# When does temperature matter more than the grid?

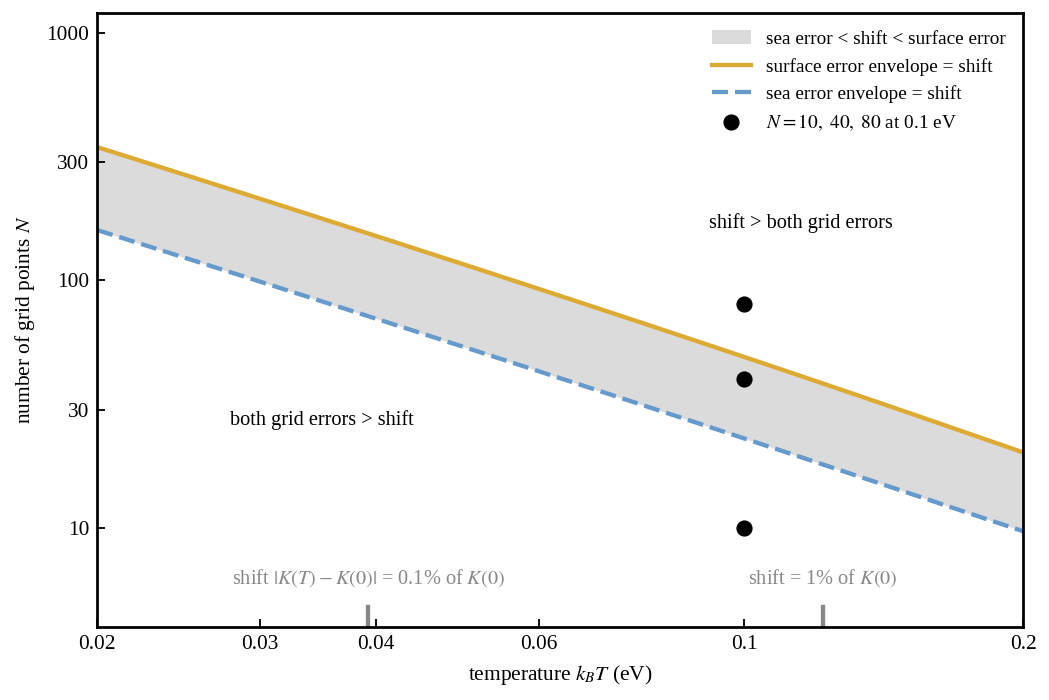

The Drude weight of a clean chain of independent electrons with band $\varepsilon=-2t\cos k$ is proportional to $K$. This can be written as a Fermi-sea average $\langle f\varepsilon''\rangle$ or a Fermi-surface average $\langle(-f')v^2\rangle$, where $f$ is the Fermi function and $v=\varepsilon'$. The two are equal as integrals but differ on a grid of $N$ points. Take $t=1$ eV, chemical potential $\mu=-0.9$ eV and lattice constant 1, and write $T$ for $k_BT$. The Fermi velocity is then $v_F=\sqrt{4t^2-\mu^2}=1.786$ eV.

**Thermal shift.** At zero temperature $K(0)=\sqrt{4t^2-\mu^2}/\pi$. Averaging this function of $\mu$ over the thermal window gives, to lowest order,
$$|K(T)-K(0)|\approx\frac{\pi^2T^2}{6}\left|\frac{\partial^2K(0)}{\partial\mu^2}\right|=\frac{2\pi t^2T^2}{3v_F^3}.$$

**Grid error.** The nearest poles of $f$ lie a distance $\kappa\approx\pi T/v_F$ from the real $k$ axis, so both errors decay as $e^{-\kappa N}$. The sea integrand has simple poles there, the surface integrand double poles, which bring an extra factor $N$. The error envelopes are
$$E_{\rm sea}\approx4Tc\,e^{-\kappa N},\qquad E_{\rm surf}\approx4TN\,e^{-\kappa N},\qquad c=\frac{|\mu|}{v_F}=0.504.$$

**Result.** Setting each envelope equal to the shift gives
$$N_{\rm sea}\approx\frac{v_F}{\pi T}\ln\frac{T^*}{T},\qquad T^*=\frac{6|\mu|v_F^2}{\pi t^2}=5.48\ \text{eV},$$
$$N_{\rm surf}-N_{\rm sea}\approx\frac{v_F}{\pi T}\ln\frac{N_{\rm surf}}{c}.$$

**Test 1: the slope.** Between 0.02 and 0.2 eV, $N_{\rm sea}$ should fall by a factor $10\ln(274)/\ln(27.4)\approx17$. A pure $1/T$ law would give 10. Divide the readings at the two ends of the dashed line: the quotient comes out close to 17. The logarithm is visible as extra steepness.

**Test 2: the width of the band.** At 0.1 eV the solid line passes just below 50. The second formula puts the dashed line about 26 points lower, which you can check between the lower two dots.

**The scale.** The dots at 0.1 eV mark three regimes. At the lowest, both error envelopes exceed the thermal shift. At the middle one, only the sea form resolves the shift reliably. At the highest, both do. These are statements about envelopes: the actual error oscillates with $N$ and can be much smaller at a particular grid size.

Now go up from the left grey tick, where the shift is 0.1% of $K(0)$. The line crossings there give the grids whose error envelopes are also 0.1%: about 70 points for the sea form, and roughly twice as many for the surface form. To the left of this tick, temperature changes $K$ by less than 0.1%, yet a grid held at 70 points has a growing error envelope. Cooling makes the physical correction negligible and the numerical one large.